Seniority zero and the freedom to choose the orbitals: Li⁺

Where the assumption enters

Take two electrons with the nonrelativistic Hamiltonian H = h(1) + h(2) + 1/r₁₂, where h = −∇²/2 − Z/r in atomic units, and a finite basis of real orthonormal orbitals. The normalised spatial part of a singlet eigenstate is Ψ = Σ_pq C_pq p(1)q(2), and C can be chosen real because H is real. Seniority counts singly occupied orbitals, so diagonal terms have seniority zero and off-diagonal terms seniority two.

Predict: what does the Pauli principle let you do with C?

The singlet spin function is antisymmetric, so C is symmetric, and a real rotation of the orbitals diagonalises it:

Ψ = Σ_p c_p p(1)p(2), with Σ_p c_p² = 1.

The density matrix 2CC† then has occupations n_p = 2c_p², and

E = Σ_p 2c_p² h_pp + Σ_pq c_p c_q (pq|pq),

where (pq|tu) is the Coulomb integral between p(1)q(1) and t(2)u(2).

Doubly occupied configuration interaction (DOCI) varies the c_p in this sum. For one pair, the antisymmetrised geminal power and the antisymmetrised product of strongly orthogonal geminals are the same sum. So is pair coupled cluster doubles if its reference coefficient is nonzero, because its exponential ends at the linear term. In the diagonalising orbitals, all four reach the full configuration interaction energy of the basis.

The assumption entered at the rotation: the orbitals must be free to diagonalise C. We now drop it and prescribe them.

A model of Li⁺

Set Z = 3. Take an orbital s ∝ exp(−ζr) and three real p orbitals x, y, z with radial factor r exp(−ηr). The choice ζ = Z − 5/16 minimises the energy E_s of s(1)s(2). The exponent η = 4 is an assumed parameter, so the numbers below belong to this model. Radial integration and the multipole expansion of 1/r₁₂ give

E_s = ζ² − 2Zζ + 5ζ/8,
2h_xx = η² − Zη,
K = (sx|sx) = 28ζ³η⁵/[3(ζ + η)⁷],
J = (xx|yy) = 447η/(5·2⁸),
g = (xy|xy) = 27η/(5·2⁸),
(xx|xx) = J + 2g.

Outside the integrals, write xy for x(1)y(2). Define Φ = xx + yy + zz. It is proportional to the cosine of the angle between the electrons' position vectors, so it carries angular correlation.

The s–p singlets have odd parity and decouple from ss. Among the six p² singlets the integrals give

H = E_D + g|Φ⟩⟨Φ|, with E_D = 2h_xx + J + g,

and the p² part of H acting on ss is KΦ. The lowest even state is therefore Ψ = c_s ss + c_x Φ.

Prescribing other orbitals

Predict: can mixing x with y create seniority two?

A real rotation cannot, because Φ has the form of a scalar product. Try instead the orthonormal complex orbitals

a = x cos θ + i y sin θ,
b = y cos θ + i x sin θ.

At θ = π/4 they are eigenfunctions of L_z with m = +1 and m = −1. Substitution gives

Φ = zz + cos 2θ (aa + bb) − i sin 2θ (ab + ba).

The last term has seniority two, and DOCI in the orbitals s, a, b, z discards it. The retained part of Φ has squared norm

N = 1 + 2cos²2θ = 3 − 2sin²2θ.

Predict: how large a matrix must DOCI now diagonalise?

Two by two. Combinations of aa, bb and zz orthogonal to the retained part are uncoupled and stay at E_D. What remains has diagonal elements E_s and E_D + Ng and off-diagonal element K√N. With Δ = E_D − E_s and ε = E − E_s, the secular equation is

ε(ε − Δ − Ng) = NK²,

and its lower root is

ε(N) = ½[Δ + Ng − √((Δ + Ng)² + 4NK²)].

The full angular correlation energy of the model is ε₃ = ε(3), and the error from prescribing the orbitals is δE = ε(N) − ε₃.

The first correction

Predict: is δE linear or quadratic in θ?

Since N = 3 − 8θ² + O(θ⁴), it is quadratic. Differentiating the secular equation at N = 3 gives

dε/dN = −(K² + gε₃)/(Δ + 3g − 2ε₃).

The eigenvector has Kc_x/c_s = ε₃/3. With c_s² + 3c_x² = 1 and the secular equation, this gives

c_x² = −ε₃/[3(Δ + 3g − 2ε₃)].

The secular equation also gives K² + gε₃ = −ε₃(Δ − ε₃)/3. Hence

δE = 8c_x²(Δ − ε₃)θ² + O(θ⁴).

To this order, the error is the discarded weight, 2c_x² sin²2θ, times the excitation energy Δ − ε₃ from the ground state to E_D.

How large it is

In hartree, K = 0.310, g = 0.0844 and Δ = 12.7. These give ε₃ = −605 meV and an occupation of 0.00114 for each p orbital.

Predict: what fraction of ε₃ is lost at θ = π/4?

To leading order in K/Δ and g/Δ, ε(N) = −NK²/Δ. As N falls from 3 to 1, expect a loss of about two thirds. The formulas give:

θ = 0.1 rad: θ² term 15.8 meV, full δE 15.6 meV
θ = 0.3 rad: θ² term 142 meV, full δE 126 meV
θ = π/4: θ² term 974 meV, full δE 400 meV

The θ² term overestimates the error at each of these angles. With L_z eigenfunctions, discarding a weight of 0.00114 costs 66.2% of the model's angular correlation energy.

The plot below shows the full δE and its θ² term against θ for Z = 3 and η = 4, with the whole angular correlation energy, |ε₃| = 605 meV, marked for comparison. The two curves agree at small θ. The full error then bends over to its maximum of 400 meV at θ = π/4, where N = 1, while the θ² term keeps growing and exceeds even |ε₃|.

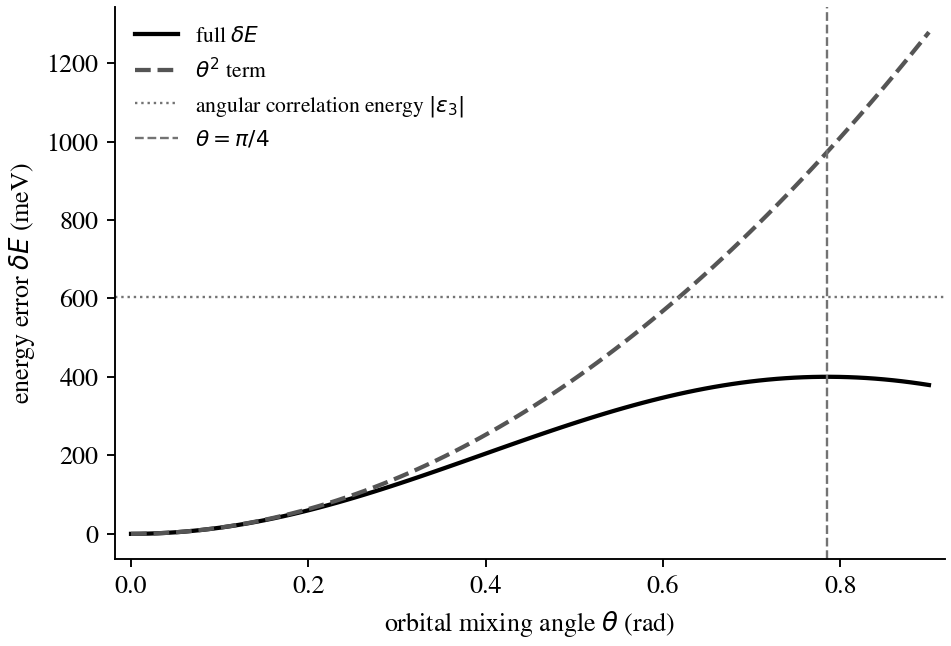

Predict: would the density matrix have warned you?

No. In the orbitals a, b, z, the p block of C is c_x times a unitary matrix, so that block of 2CC† is 2c_x² times the identity. Thus a and b are natural orbitals, meaning eigenfunctions of the density matrix, at every θ. When occupations are degenerate, diagonalising the density matrix does not guarantee seniority zero: the orbitals must diagonalise C itself.